HOMODYNE STOCHASTIC MASTER EQUATION FROM A STRONG LOCAL OSCILLATOR

Conventions. The system has a finite-dimensional state space, so every operator is bounded. The density matrix ρ obeys dρ/dt = Lρ with

Lρ = −(i/ħ)[H, ρ] + D[c]ρ + L_u ρ,  D[c]ρ = cρc† − ½(c†cρ + ρc†c).

The light from channel c reaches the detector, and L_u collects the unobserved channels. The operator c has dimension time^(−1/2). Angle brackets are means in the current state, ⟨A⟩ = Tr(Aρ). Stochastic differentials are Itô differentials, and dW is a Wiener increment with mean 0 and dW² = dt.

PROBLEM 1. Shifting the jump operator

A local oscillator adds the complex amplitude β to the emitted field, so that a photon count acts with c + β. Find a Hamiltonian H' that leaves L unchanged when c is replaced by c + β.

Solution. The product in the decay term is

(c + β)†(c + β) = c†c + β*c + βc† + |β|².

The terms in |β|² cancel in D[c + β]. The terms linear in β and β* give

D[c + β]ρ − D[c]ρ
= β*cρ + βρc† − ½(β*cρ + βc†ρ + β*ρc + βρc†)
= ½[β*c − βc†, ρ].

The change of the Hamiltonian must cancel this commutator:

−(i/ħ)[H' − H, ρ] = −½[β*c − βc†, ρ].

This is satisfied by

H' = H − (iħ/2)(β*c − βc†).

The operator β*c − βc† is anti-Hermitian, so H' is Hermitian. The average evolution is therefore independent of β, while the effect of a single count depends on it.

PROBLEM 2. Evolution conditioned on counts

Take β real and positive, with β larger than the operator norm of c. A photon is registered with efficiency η, where 0 < η ≤ 1. Write the evolution of ρ conditioned on the count increment dN, which is 0 or 1.

Solution. Define

Jρ = (c + β)ρ(c + β)†,  R = Tr(Jρ),  G = Jρ/R − ρ.

The condition on β makes R positive. A count occurs in dt with probability ηR dt and changes ρ to Jρ/R, which is a jump by G.

Without a registered count, the registered part ηJ is removed from L, while the missed part (1 − η)J stays. The unnormalised state is

ρ + (Lρ − ηJρ)dt,

and its trace is 1 − ηR dt, because Tr(Lρ) = 0. Division by the trace gives, to first order in dt,

dρ = Lρ dt − η(Jρ − Rρ)dt = Lρ dt − ηRG dt.

Both cases together read

dρ = Lρ dt + G(dN − ηR dt).

The bracket has conditional mean zero, so averaging over the counts returns the master equation.

PROBLEM 3. Size of a jump at large β

Expand R and G for large β.

Solution. Let x = c + c†, and define

Kρ = cρ + ρc† − ⟨x⟩ρ,
Qρ = cρc† − ⟨c†c⟩ρ.

Multiplying out J gives

Jρ = β²ρ + β(cρ + ρc†) + cρc†,
R = β² + β⟨x⟩ + ⟨c†c⟩.

Hence Jρ − Rρ = βKρ + Qρ, and

G = (βKρ + Qρ)/R = Kρ/β + (Qρ − ⟨x⟩Kρ)/β² + O(β⁻³).

The count rate grows as β² and each jump shrinks as 1/β. The rate times the square of the jump therefore keeps a finite limit, which is the scaling of diffusion. Since c is bounded, these estimates hold uniformly over all density matrices.

PROBLEM 4. The diffusive limit

Define the record y by subtracting the constant local-oscillator rate and scaling the counts:

dy = (dN − ηβ² dt)/(√η β).

Find the joint limit of ρ and y as β → ∞ at fixed η.

Solution. Each count raises y by δ = 1/(√η β), and between counts y drifts at the rate −√η β. For a smooth test function f(ρ, y) with compact support, the mean rate of change is

A_β f = ∂ρf[Lρ − ηRG] − √η β ∂yf + ηR{f(ρ + G, y + δ) − f(ρ, y)}.

Here ∂ρf[A] is the derivative of f in the direction A. Expand the curly bracket in the small steps G and δ.

First order. The terms in G cancel and leave ∂ρf[Lρ]. The coefficient of ∂yf is

ηRδ − √η β = √η(⟨x⟩ + ⟨c†c⟩/β) → √η⟨x⟩.

Second order. The three coefficients have the limits

ηR G⊗G → η Kρ⊗Kρ,
ηR Gδ → √η Kρ,
ηR δ² → 1.

Third order. The remainder is of order Rβ⁻³, that is 1/β, and vanishes.

The limit is

A f = ∂ρf[Lρ] + √η⟨x⟩∂yf + (η/2)∂ρ²f[Kρ, Kρ] + √η ∂ρ∂yf[Kρ] + ½∂y²f.

By Itô's formula this is the generator of

dρ = Lρ dt + √η(cρ + ρc† − ⟨c + c†⟩ρ)dW,
dy = √η⟨c + c†⟩dt + dW.

The mixed derivative shows that the same dW drives both equations. The density matrices form a compact set, and the limiting coefficients are polynomials in ρ, so the limiting equations have a unique solution for a given initial state. Convergence of the generators then gives convergence in law of the pair (ρ, y).

For a local oscillator βe^(iφ) with β > 0, write

c + βe^(iφ) = e^(iφ)(e^(−iφ)c + β).

The prefactor cancels in J. The result therefore holds with c replaced by e^(−iφ)c, and φ selects the measured quadrature.

PROBLEM 5. An ion and its mirror image

Model a Ba⁺ ion at a fixed position as two levels g and e, with σ = |g⟩⟨e| and free-space decay rate γ. A fraction ε of the emission goes into two opposite beams, with rate γε/2 in each. A lossless mirror returns one beam past the ion, where it joins the other on the way to the detector. The round trip adds the phase θ, including the phase of reflection, and its duration is taken to zero at fixed θ. Find the detected operator c and the total decay rate Γ.

Solution. Let c₁ belong to the beam sent to the mirror and c₂ to the direct beam. The cascade rule for a one-way field with zero delay gives

c = c₂ + e^(iθ)c₁,
H_m = (ħ/2i)(e^(iθ)c₂†c₁ − e^(−iθ)c₁†c₂),

where H_m is added to the Hamiltonian. With c₁ = c₂ = √(γε/2) σ,

c = √(γε/2)(1 + e^(iθ))σ,
H_m = ħ(γε/2) sin θ σ†σ.

The mirror shifts the upper level by ħ(γε/2) sin θ. The emission rate into the detected channel, per unit excited population, is

κ = (γε/2)|1 + e^(iθ)|² = γε(1 + cos θ).

The unobserved modes contribute γ(1 − ε), so

Γ = γ(1 − ε) + κ = γ(1 + ε cos θ).

The mirror image contributes an amplitude proportional to σ, not a number β. The strong local oscillator of Problem 4 is therefore a separate laser beam, added to the combined fluorescence before detection.

PROBLEM 6. Homodyne record of the ion

A laser from the side drives the ion at its shifted resonance with Rabi frequency Ω and sends no light into the detected beam. The local oscillator has the same frequency. In the frame rotating at that frequency, and in the rotating-wave approximation, H = ħΩσx/2. Here σx = σ + σ†, σy = i(σ − σ†) and σz = |e⟩⟨e| − |g⟩⟨g|.

(a) Choose φ so that σy is measured, and write the conditional equations for X = ⟨σx⟩, Y = ⟨σy⟩ and Z = ⟨σz⟩.
(b) Find the largest stationary mean signal as Ω is varied.
(c) Evaluate the result for an assumed decay rate γ = 10⁸ s⁻¹, assumed fraction ε = 0.04, assumed efficiency η = 0.5 and assumed local-oscillator flux β² = 10¹² s⁻¹, at θ = 0.

Solution. (a) For −π < θ < π, c = √κ e^(iθ/2)σ. The choice φ = θ/2 − π/2 gives

e^(−iφ)c = i√κ σ,

and the measured quadrature is i√κ(σ − σ†) = √κ σy. Taking traces of the stochastic master equation with the three Pauli operators gives

dX = −(Γ/2)X dt − √(ηκ) XY dW,
dY = (−ΩZ − (Γ/2)Y)dt + √(ηκ)(1 + Z − Y²)dW,
dZ = (ΩY − Γ(1 + Z))dt − √(ηκ) Y(1 + Z)dW,
dy = √(ηκ) Y dt + dW.

(b) Averaging removes the dW terms. Setting the remaining drifts to zero gives the stationary means

Y_s = 2ΩΓ/(Γ² + 2Ω²),  Z_s = −Γ²/(Γ² + 2Ω²).

With w = Ω/Γ, Y_s = 2w/(1 + 2w²). Its derivative vanishes for w > 0 at w = 1/√2, where Y_s has its maximum 1/√2. The largest mean drift of the record is therefore

S = √(ηκ/2).

Y_s rises to its maximum at the marked value of w and then falls, while the excited population (1 + Z_s)/2 keeps rising towards 1/2. Both stationary values are plotted against w = Ω/Γ, the only parameter on which they depend. At fixed η and κ the mean drift of the record is proportional to Y_s, so driving the ion beyond the optimum weakens the homodyne signal even though the ion is more excited.

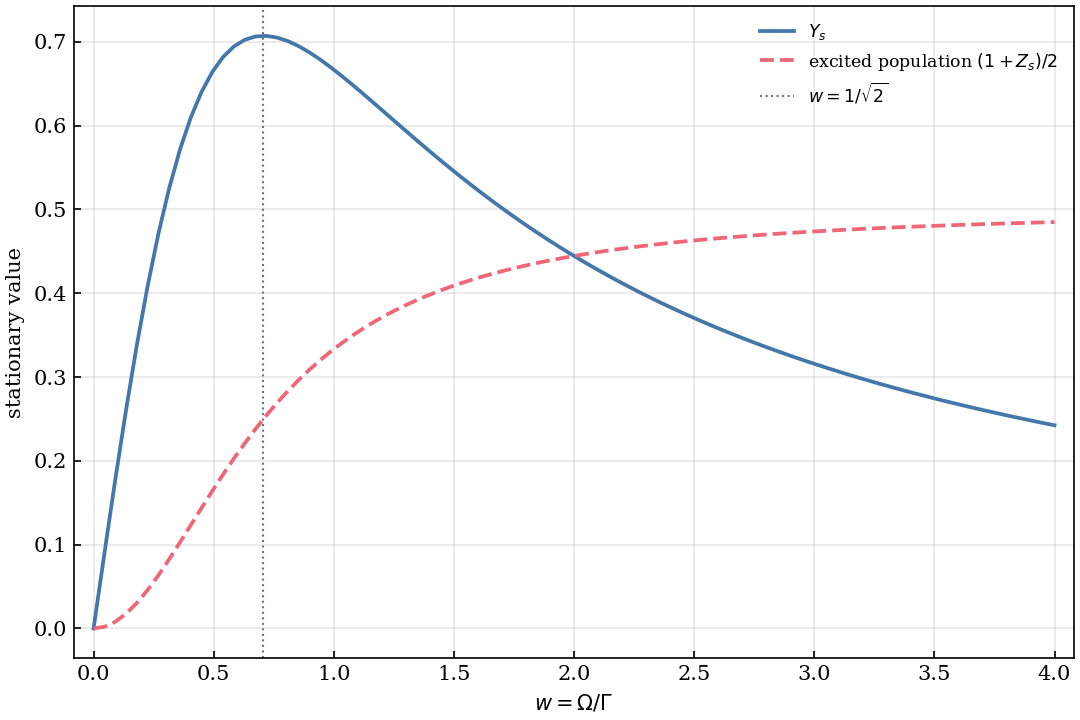

Over a time T the mean record is ST, while W(T) has standard deviation √T. The two are equal at

T₁ = 1/S² = 2/(ηκ).

(c) At θ = 0 the model gives κ = 2γε = 8.00 × 10⁶ s⁻¹ and Γ = 1.04 × 10⁸ s⁻¹. The optimal Rabi frequency is Ω = Γ/√2 = 7.35 × 10⁷ s⁻¹, and

T₁ = 500 ns.

The finite local oscillator changes the mean drift of the record by the relative amount ⟨c†c⟩/(β⟨x⟩), by the first-order term in Problem 4. Here ⟨x⟩ is the mean of the measured quadrature, √κ Y_s = √(κ/2). The excited population is (1 + Z_s)/2 = 1/4 at the optimum, so ⟨c†c⟩ = κ/4. The relative change is

√(κ/8)/β = 0.00100.

Moving the mirror by a quarter wavelength changes the round-trip phase by π. At θ = π the two amplitudes cancel: c = 0 and κ = 0. The equations reduce to dρ = Lρ dt and dy = dW, so the record carries no information about the ion. The ion still decays into the unobserved modes, at the rate Γ = γ(1 − ε) = 9.60 × 10⁷ s⁻¹.